Ageing and threshold energy in mean-field glassy dynamics

Premises

N coordinates obey dxᵢ/dt = −μ(t)xᵢ − ∂V/∂xᵢ + ηᵢ, with Gaussian noise ⟨ηᵢ(t)ηⱼ(t′)⟩ = 2Tδᵢⱼδ(t − t′). Boltzmann's constant and the mobility are 1. The potential V is Gaussian, with zero mean and covariance N f(x·y/N) between points x and y, where f″ > 0 for positive argument. The initial state is independent of V.

Averaging over noise and disorder, define the correlation C(t,t′) = ⟨x(t)·x(t′)⟩/N, the energy E(t) = ⟨V⟩/N, and the response R(t,t′) of a coordinate at t to a force impulse on it at t′. For N → ∞ and t > t′ we start from the dynamical mean-field equations

(1) ∂ₜC(t,t′) = −μ(t)C(t,t′) + ∫₀^t f″(C(t,s))R(t,s)C(s,t′) ds + ∫₀^t′ f′(C(t,s))R(t′,s) ds,

(2) ∂ₜR(t,t′) = −μ(t)R(t,t′) + ∫_t′^t f″(C(t,s))R(t,s)R(s,t′) ds,

(3) E(t) = −∫₀^t f′(C(t,s))R(t,s) ds,

with R → 1 as t decreases to t′. Every result below rests on the Cugliandolo–Kurchan hypotheses for long times:

H1. μ(t) → μ and C(t,t) → r.

H2. At finite τ = t − t′, C is a function of τ that falls monotonically from r to a plateau q. The fluctuation-dissipation theorem (FDT) holds there: R = −Ċ/T, with Ċ = dC/dτ. Write Δ = r − q.

H3. At separations that grow with the age, C falls from q to q₀ ≥ 0 (weak ergodicity breaking), so slowly that the time derivatives in (1) and (2) drop out.

H4. A fixed initial time interval contributes nothing to the integrals (weak long-term memory).

Problem 1. The FDT part

Find the equation for C(τ), the condition for a plateau, and a bound that follows from monotonic decay.

Solution. Times s in the ageing range contribute to (1) a term independent of τ. For the other times insert the FDT. The parts s < t′ of the two integrals form a total derivative and give [r f′(C) − q f′(q)]/T. The part t′ < s < t, integrated by parts, gives

[f′(r)C − r f′(C)]/T − (1/T)∫₀^τ f′(C(τ−u))Ċ(u) du.

The sum of the constant terms is fixed by Ċ(0⁺) = −T. With M = μ − [f′(r) − f′(q)]/T,

(4) Ċ = −T + M(r − C) − (1/T)∫₀^τ [f′(C(τ−u)) − f′(q)]Ċ(u) du.

As τ → ∞, both Ċ and the integral vanish, so

(5) M = T/Δ.

Since Ċ ≤ 0 and C(τ−u) ≥ C(τ), the last term of (4), with its sign, is at least (r − C)[f′(C) − f′(q)]/T. The whole right side must not be positive. Hence, for q ≤ C < r,

(6) f′(C) − f′(q) ≤ T²[1/(r − C) − 1/Δ].

This derivation also holds when there is no ageing part.

Problem 2. The ageing part

Derive the equations for widely separated times and show that they are invariant under reparametrisation of time.

Solution. The fast response enters through two integrated weights. Near s = t, ∫f″(C)R ds = [f′(r) − f′(q)]/T, which turns μ into M. Near s = t′, ∫R ds = Δ/T. Let C and R now denote the ageing parts, with arguments (t,t′) unless shown, so that C → q as t′ → t. Then

(7) MC = (Δ/T)f′(C) + ∫₀^t f″(C(t,s))R(t,s)C(s,t′) ds + ∫₀^t′ f′(C(t,s))R(t′,s) ds,

(8) MR = (Δ/T)f″(C)R + ∫_t′^t f″(C(t,s))R(t,s)R(s,t′) ds.

For a smooth, increasing, unbounded g with g(0) = 0, replace C(t,t′) by C(g(t),g(t′)) and R(t,t′) by R(g(t),g(t′)) dg/dt′. In each integral the factor dg/ds changes the variable from s to g(s). In (8) a common factor dg/dt′ cancels. Solutions therefore map to solutions, and (7) and (8) do not fix the clock of the ageing.

Problem 3. Marginality and the violation factor

Take the ansatz C = c(λ), λ = h(t′)/h(t), with h increasing and unbounded and c increasing from c(0) = q₀ to c(1) = q. Let R = (X/T)∂C/∂t′ with constant X > 0. Find the conditions on q and X.

Solution. The parts s < t′ of (7) again form a total derivative:

MC = (Δ/T)f′(C) + (X/T)[q f′(C) − q₀f′(q₀) + ∫_t′^t C(s,t′) ∂ₛf′(C(t,s)) ds].

At t′ = t this reads

(9) Mq = (Δ/T)f′(q) + (X/T)[q f′(q) − q₀f′(q₀)].

Subtracting the former from the latter gives

(10) M(q − C) = (Δ/T)[f′(q) − f′(C)] + (X/T)∫_t′^t [q − C(s,t′)] ∂ₛf′(C(t,s)) ds.

The t′ derivative of (10), multiplied by −X/T, is (8). A constant X thus makes the two ageing equations compatible.

The integral in (10) lies between 0 and (q − C)[f′(q) − f′(C)], so it is of second order as C → q. The first order gives M = f″(q)Δ/T. With (5) this is the marginality condition

(11) T² = f″(q)Δ².

For λ → 0 at fixed h(s)/h(t), C(s,t′) → q₀, and the integral tends to (q − q₀)[f′(q) − f′(q₀)]. With (5),

(12) X = T²/(Δ[f′(q) − f′(q₀)]) − Δ/(q − q₀).

Condition (11) makes the two sides of (6) agree to first order in C − q, which is the sense in which the plateau is marginal. The second order of (6) then requires

(13) Δf‴(q) ≤ 2f″(q).

Problem 4. The spherical p-spin model

Take f(C) = C^p/2 with integer p ≥ 3, let μ(t) enforce r = 1, and take q₀ = 0. Find q, X, the function c and the dynamical temperature T_d.

Solution. For q₀ = 0, (9) and (12) coincide. Since f″(q)/f′(q) = (p − 1)/q, equations (11) and (12) become

(14) T² = [p(p − 1)/2] q^(p−2)(1 − q)², X = (p − 2)(1 − q)/q.

Condition (13) selects q ≥ (p − 2)/p, where q rises as T falls.

Try c(λ) = qλ. With y = h(s)/h(t), the integral in (10) is

q f′(q)∫_λ^1 (1 − λ/y)(p − 1)y^(p−2) dy = q f′(q)[p − 2 − (p − 1)λ + λ^(p−1)]/(p − 2).

With X from (14) the terms in λ^(p−1) cancel. The right side of (10) becomes (Δ/T)(p − 1)f′(q)(1 − λ) = Mq(1 − λ), which is the left side. Thus C = q h(t′)/h(t) solves the ageing equations.

A solution without ageing that decays to zero must obey (6) with q = 0, that is T² ≥ (p/2)C^(p−2)(1 − C) for 0 < C < 1. The maximum lies at C = (p − 2)/(p − 1), so no such solution exists below T_d, where

T_d² = p(p − 2)^(p−2)/[2(p − 1)^(p−1)].

At T_d, (14) gives q = (p − 2)/(p − 1) and X = 1. Below T_d, X < 1, and the ageing part obeys the FDT relation with T replaced by the higher effective temperature T/X.

Problem 5. The threshold energy

Find the long-time limit E_th of E(t), and its value for the p-spin model as T → 0.

Solution. In (3), R ds equals dC/T on the FDT part and X dC/T on the ageing part. Therefore

(15) E_th = −(1/T)[f(r) − f(q) + X(f(q) − f(q₀))].

For the p-spin model E_th = −[1 − (1 − X)q^p]/(2T). As T → 0, (14) gives Δ = T√(2/[p(p − 1)]) to leading order. The bracket is pΔ + (p − 2)Δ = 2(p − 1)Δ to first order, so

(16) E_th(0) = −√(2(p − 1)/p).

For p = 3, T_d = 0.612 and E_th(0) = −1.155. At T = 0.5, q = 0.639, X = 0.565 and E_th = −0.887.

Problem 6. A particle in a short-range correlated random potential

A particle in N → ∞ dimensions is held by a spring of stiffness k in a Gaussian potential of zero mean and covariance N F(|x − y|²/N). Here F > 0, F′ < 0, F″ > 0, and F → 0 at large argument. Let B(t,t′) = ⟨|x(t) − x(t′)|²⟩/N. Its mean-field equations are (1)–(3) with −2F′(B) in place of f′, 4F″(B) in place of f″, and

μ(t) = k + ∫₀^t 4F″(B(t,s))R(t,s) ds.

Under H1–H4 and the ansatz of Problem 3, find the plateau, X and E_th. Take long times first and then k → 0. The energy E excludes the spring.

Solution. By H1, B = 2(r − C), so the earlier results apply with f(C) = F(2r − 2C). The plateau of B is b = 2Δ and its final value is b₀ = 2(r − q₀). Equation (11) becomes

(17) T² = b²F″(b).

The expression for μ gives M = k + (X/T)[f′(q) − f′(q₀)]. Inserting (5) and (12),

k = 2b[F′(b₀) − F′(b)]/[T(b₀ − b)],

while (9) fixes the remaining unknown r. Because F″ > 0, the right side is positive for every finite b₀, so k → 0 requires b₀ → ∞. Then F(b₀) and F′(b₀) vanish, and (12) and (15) give

(18) X = −bF″(b)/F′(b), E_th = −[F(0) − F(b) + XF(b)]/T.

On the branch where b → 0 as T → 0, b/T → 1/√F″(0) and X/T → √F″(0)/|F′(0)|. Hence

(19) E_th(0) = −|F′(0)|/√F″(0) − F(0)√F″(0)/|F′(0)|.

Problem 7. Gaussian correlations in distance

Assume the model covariance F(B) = e^(−B), whose amplitude and range set the units of energy and length. For k → 0, find T_d, the ageing law and the threshold energy.

Solution. Equations (17) and (18) give

T = b e^(−b/2), X = b, E_th = −[1 − (1 − b)e^(−b)]/T,

and (13) selects b ≤ 2.

Without ageing M = k, so Δ = T/k → ∞, and (6) requires T² ≥ B e^(−B) for every B > 0. The maximum lies at B = 1, so T_d = e^(−1/2) = 0.607. At this temperature the ageing solution has b = X = 1.

Try B = b − ln λ. Then q − C = −(ln λ)/2 and f′(C) = 2e^(−b)λ, and (10) reads

−(T/b) ln λ = (b/T)e^(−b)(1 − λ) + (X/T)e^(−b)∫_λ^1 ln(y/λ) dy.

The integral equals −ln λ − (1 − λ). The terms in 1 − λ cancel because X = b, and the logarithms agree because T² = b²e^(−b). The ageing law is therefore

B(t,t′) = b + ln[h(t)/h(t′)].

The model's values are:

T = T_d: b = X = 1, T/X = 0.607, E_th = −1.65.

T = 0.4: b = X = 0.518, T/X = 0.772, E_th = −1.78.

T = 0.2: b = X = 0.224, T/X = 0.894, E_th = −1.90.

In this solution the particle, below T_d, first explores a region of mean square size b per dimension while obeying the FDT. It then moves away without bound, with a response set by the effective temperature T/X = e^(−b/2). As T → 0 the region shrinks to a point, T/X tends to 1, and by (19) the random-potential energy per dimension tends to the threshold E_th(0) = −2.

The effective temperature T/X meets the bath temperature T at T_d = 0.607 and rises towards 1 as the bath is cooled. Over the same range the plateau b, which equals the violation factor X, falls from 1 towards 0. The curves are drawn against T for F(B) = e^(−B) and k → 0, in the units set by this covariance.

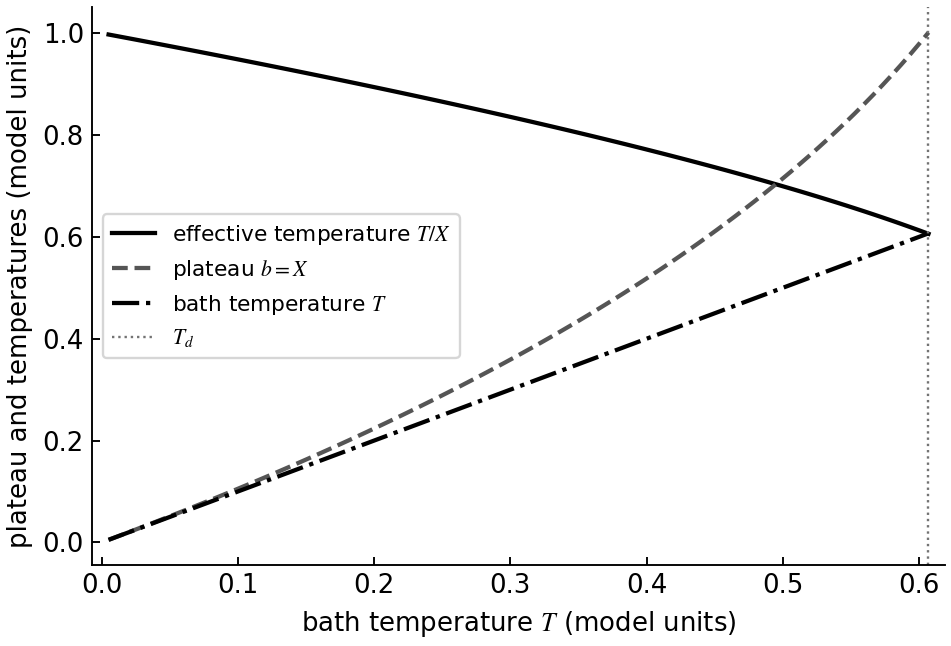

